A Hall measurement on a thin doped layer gives two numbers: the sheet resistance $R$ and the sheet Hall coefficient $H$. Their ratio $H/R$ is a mobility, but it belongs to everything that carries current at that moment. To learn the mobility at one depth, one can remove the layer slab by slab and repeat the measurement after each step. The figure shows both kinds of mobility for a model of heavily doped n-type silicon, with simulated readings that include small random errors.

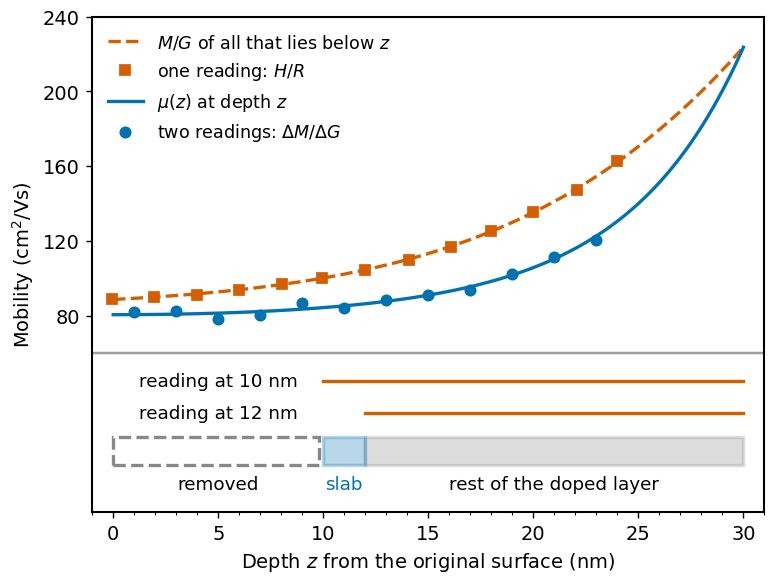

Begin with the strip at the bottom. The two orange lines mark the material that contributes to the readings at 10 nm and at 12 nm. They cover the same ground except for the blue slab, so whatever changes between the two readings must be due to that slab, provided that its removal leaves the rest as it was.

All depths conduct in parallel, so their sheet conductances add up to $G=1/R$. In the Hall signal each depth counts once more in proportion to its mobility, and the sum that collects these contributions is $M=H/R^2$. (The Hall factor, which can make a Hall mobility differ from the drift mobility, is taken as 1 here.) The ratio $M/G=H/R$ is therefore an average of the local mobility $\mu$, in which each depth has a weight equal to its share of the conductance.

This ties the orange squares to the blue circles. Let $w$ be the slab's share of the conductance present at 10 nm. Then

$$\left(\frac{H}{R}\right)_{10}=w\,\mu_{\text{slab}}+(1-w)\left(\frac{H}{R}\right)_{12},$$

or, rearranged,

$$\left(\frac{H}{R}\right)_{12}-\mu_{\text{slab}}=\frac{1}{w}\left[\left(\frac{H}{R}\right)_{12}-\left(\frac{H}{R}\right)_{10}\right].$$

The share $w$ needs no magnetic field. Removing the slab raises the sheet resistance from 1426 to 1841 Ω, so $w=1-1426/1841=0.225$. On the figure, the orange square at 12 nm stands about 4.5 cm²/Vs above the one at 10 nm. The slab's mobility must then lie $4.5/0.225=20$ cm²/Vs below the square at 12 nm. Go down by that amount and compare the level you reach with the blue circle at 11 nm. The circle was computed as $\Delta M/\Delta G$, the loss in $M$ divided by the loss in $G$, which is the same balance written in terms of the sums.

The relation also explains the order of the curves. An average rises when something below the average is taken away. The dashed curve climbs all the way because the material being removed is always less mobile than the mean of what remains, and the solid curve accordingly runs beneath it. The two meet at the bottom of the layer, where the material left is so thin that its average and its local value are the same thing.

The factor $1/w$ has a price. With $w$ held fixed, an error of 1 cm²/Vs in the square at 10 nm alone shifts the slab's mobility by 4.4 cm²/Vs. For the first slab, whose removal raises $R$ from 544 to 633 Ω, the share is only 0.14 and the factor is about 7. Compare how closely the squares and the circles follow their curves, especially in the first 10 nm. Both sets come from the same readings; the circles scatter more because each has to be recovered from a small change in a large total. A thicker slab would have a larger share and a steadier value, but that value would describe a wider range of depths.